SOLUTION KEY: SHEAR-STRESS MAXIMUM OF THE JAUMANN-MAXWELL MODEL

Problem (20 marks)

A glass film of the borophosphosilicate reflow type is modelled at a uniform 850 °C as a Maxwell material with constant shear modulus G and constant relaxation time T. It undergoes simple shear at constant rate g > 0, with velocity v = (g y, 0, 0). The stress rate is the Jaumann rate.

(a) Find the steady shear stress and its maximum from the component equations. (6 marks)
(b) Find both again from the deformation history. (7 marks)
(c) Show that the maximum comes from the choice of stress rate, and decide whether it also bounds the stress during start-up. (4 marks)
(d) Evaluate the result for a model film. (3 marks)

Conventions

Axes 1, 2, 3 are x, y, z. The velocity gradient is Lij = ∂vi/∂xj, so its one nonzero component is L12 = g. A superscript ᵀ denotes the transpose; T alone is the relaxation time. The rate of deformation D and the spin W are

D = (L + Lᵀ)/2, with D12 = D21 = g/2,
W = (L − Lᵀ)/2, with W12 = −W21 = g/2.

S is the extra stress, that is, the Cauchy stress with the pressure term removed, and tension is positive. It is uniform in space, so its material derivative is dS/dt. The model reads

dS/dt − W S + S W + S/T = 2 G D.   (1)

The dimensionless shear rate is x = gT. The result to be proved is

S12 = G x/(1 + x²),   (2)

with the largest steady value G/2 at x = 1 and a decrease with rate for x > 1.

(a) FIRST DERIVATION: STEADY COMPONENT BALANCE

Step 1: the spin terms. (2 marks)
For a symmetric S, the in-plane components of W S − S W are

11: g S12
22: −g S12
12: −(g/2)(S11 − S22).

Step 2: the steady equations. (2 marks)
Setting dS/dt = 0 in (1) gives

S11/T = g S12,
S22/T = −g S12,
S12/T = G g − (g/2)(S11 − S22).

The out-of-plane equations are S33 = 0, S13 = (x/2) S23 and S23 = −(x/2) S13. The last two combine to (1 + x²/4) S13 = 0, so S13 = S23 = 0.

Subtracting the second in-plane equation from the first gives the normal stress difference

S11 − S22 = 2x S12.

Inserted in the third equation, this gives

S12/T = G g − g x S12.

Multiplication by T and collection of terms yield

(1 + x²) S12 = G x,

which is (2). The normal stresses are S11 = −S22 = G x²/(1 + x²).

Step 3: the maximum. (2 marks)
The distance of the stress below G/2 is

G/2 − S12 = G (1 + x² − 2x)/[2(1 + x²)] = G (1 − x)²/[2(1 + x²)].

It is nonnegative and vanishes at x = 1 alone. The slope is

dS12/dx = G (1 − x²)/(1 + x²)²,

positive for x < 1 and negative for x > 1. The steady shear stress therefore rises to G/2 at g = 1/T and falls at higher rates.

(b) SECOND DERIVATION: MEMORY INTEGRAL IN THE SPINNING FRAME

Step 1: remove the spin. (2 marks)
Let Q(t) = exp(W t). Since W is antisymmetric, Q is a rotation, and dQ/dt = W Q. Define the stress seen in the spinning frame as Σ = Qᵀ S Q. The product rule gives

dΣ/dt = Qᵀ (dS/dt − W S + S W) Q.

Equation (1) becomes an ordinary relaxation equation,

dΣ/dt + Σ/T = 2 G Qᵀ D Q.

Step 2: integrate over the history. (2 marks)
Multiply by exp(t/T) and integrate from a starting time t₀ to t. The initial stress enters with the factor exp[−(t − t₀)/T]. For a bounded initial stress this term vanishes as t₀ → −∞. Rotating back to the fixed axes, and writing u = t − t′ for the age of a deformation made at time t′, gives

S = 2 G ∫₀^∞ exp(−u/T) R(u) D R(u)ᵀ du, with R(u) = exp(W u).

The right side does not contain t, so the stress is steady.

Step 3: rotate the old deformation. (1 mark)
The in-plane part of R has the rows

[cos(gu/2), sin(gu/2)] and [−sin(gu/2), cos(gu/2)].

Matrix multiplication then gives R D Rᵀ the rows

(g/2)[sin(gu), cos(gu)] and (g/2)[cos(gu), −sin(gu)].

Hence

S12 = G g ∫₀^∞ exp(−u/T) cos(gu) du,
S11 = −S22 = G g ∫₀^∞ exp(−u/T) sin(gu) du.

Step 4: evaluate the integrals. (1 mark)
With i² = −1,

∫₀^∞ exp[−(1/T + i g)u] du = T/(1 + i x) = T(1 − i x)/(1 + x²).

The real part is the cosine integral, and minus the imaginary part is the sine integral. Therefore

S12 = G x/(1 + x²), S11 = −S22 = G x²/(1 + x²).

Step 5: the maximum from an angle. (1 mark)
Put x = tan θ with 0 < θ < π/2. Then

S12 = G tan θ/(1 + tan²θ) = G sin θ cos θ = (G/2) sin 2θ.

As g grows from zero without bound, θ grows from 0 to π/2. The sine rises until θ = π/4, where x = 1 and S12 = G/2, and then falls towards zero.

The integral also shows the mechanism. Deformation of age u contributes to the shear stress with the factor cos(gu), which is negative for π/2 < gu < 3π/2. Old shear that has been turned this far opposes the shear stress of recent deformation.

(c) ORIGIN AND RANGE OF THE MAXIMUM

Change of stress rate. (2 marks)
Keep G, T and the flow, but replace the Jaumann rate by the upper-convected rate:

dS/dt − L S − S Lᵀ + S/T = 2 G D.

In the steady state the in-plane components give

S22/T = 0,
S12/T = g S22 + G g,
S11/T = 2g S12.

Thus S12 = G g T, which rises without bound as g increases. The relaxation law and its constants are the same in both models. The maximum in (2) therefore comes from the stress rate, and it is spurious in this sense.

Start-up from zero stress. (2 marks)
If shearing starts at t = 0, the memory integral ends at u = t:

S12(t) = G g ∫₀^t exp(−u/T) cos(gu) du
= [G x/(1 + x²)] {1 − exp(−t/T)[cos(gt) − x sin(gt)]}.

At x = 10 and gt = π/2 this equals 0.945 G, which exceeds G/2. The bound G/2 thus applies to the steady stress and does not bound the start-up stress.

(d) MODEL FILM AT 850 °C

Values. (2 marks)
The assumed parameters are G = 20 GPa and T = 0.5 s. The model viscosity at vanishing shear rate is GT = 1.00 × 10¹⁰ Pa s. The maximum lies at g = 1/T = 2 s⁻¹ and has the value G/2 = 10 GPa.

Steady shear stresses at five rates are:

g = 0.2 s⁻¹: Jaumann 1.98 GPa; upper-convected 2 GPa
g = 1 s⁻¹: Jaumann 8 GPa; upper-convected 10 GPa
g = 2 s⁻¹: Jaumann 10 GPa; upper-convected 20 GPa
g = 4 s⁻¹: Jaumann 8 GPa; upper-convected 40 GPa
g = 20 s⁻¹: Jaumann 1.98 GPa; upper-convected 200 GPa

The first and last Jaumann stresses agree, as do the second and fourth, because (2) is unchanged when x is replaced by 1/x. A calculation that prescribes a steady shear stress between 0 and G/2 therefore has two possible shear rates, with product 1/T². Above G/2 it has none.

The Jaumann curve turns over at g = 1/T, while the upper-convected one keeps rising. Both show the steady shear stress S12 against the shear rate g on logarithmic axes, with G = 20 GPa and T = 0.5 s held fixed. A horizontal line below the maximum cuts the Jaumann curve twice, at equal distances on either side of g = 1/T.

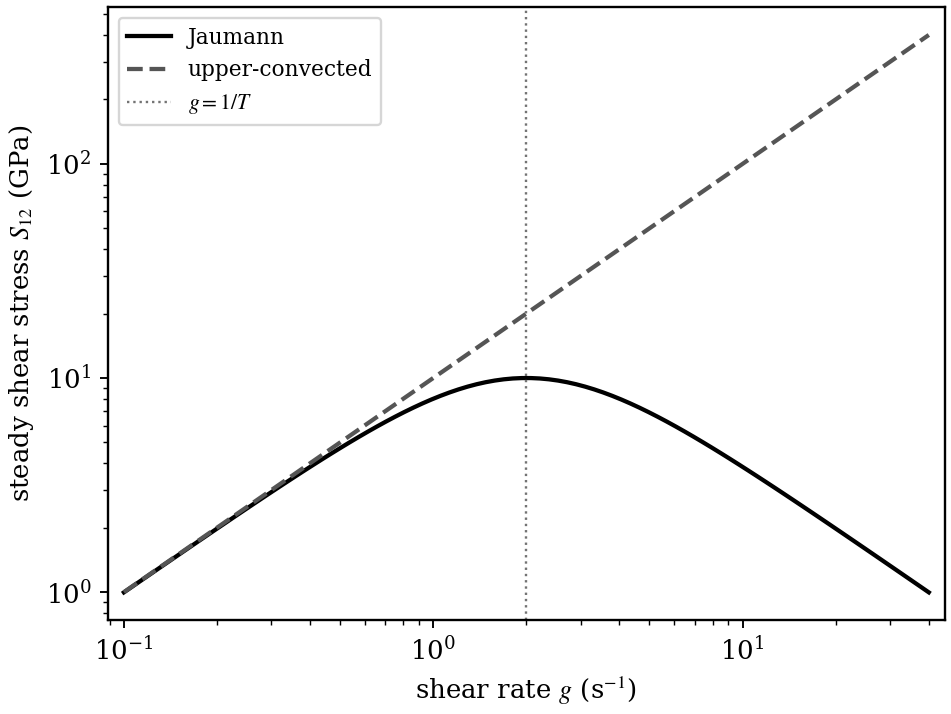

Rate limit for a chosen error. (1 mark)
Relative to the viscous stress GTg, the Jaumann stress is too low by the fraction

1 − S12/(GTg) = x²/(1 + x²).

This fraction increases with x. Setting it equal to a tolerance f gives

g = (1/T) √[f/(1 − f)].

For f = 0.01 the model film has the limit g = 0.201 s⁻¹. At lower rates the steady shortfall is smaller than f.

WHAT EACH ROUTE ASSUMES

Both routes assume equation (1), constant positive G and T, a uniform stress, and homogeneous simple shear at a constant rate. The imposed velocity has no acceleration, and a uniform stress has no divergence. With uniform pressure and no body force, the momentum balance is therefore satisfied.

The first route also assumes that the stress components are steady in the fixed axes. It needs no deformation history, and it does not show how the steady state is reached.

The second route does not assume a steady stress. It assumes that the shear has acted since the distant past and that the initial stress was bounded. The decaying memory factor then removes the initial stress, and steadiness follows. With a finite starting time, the same route gives the start-up stress in part (c).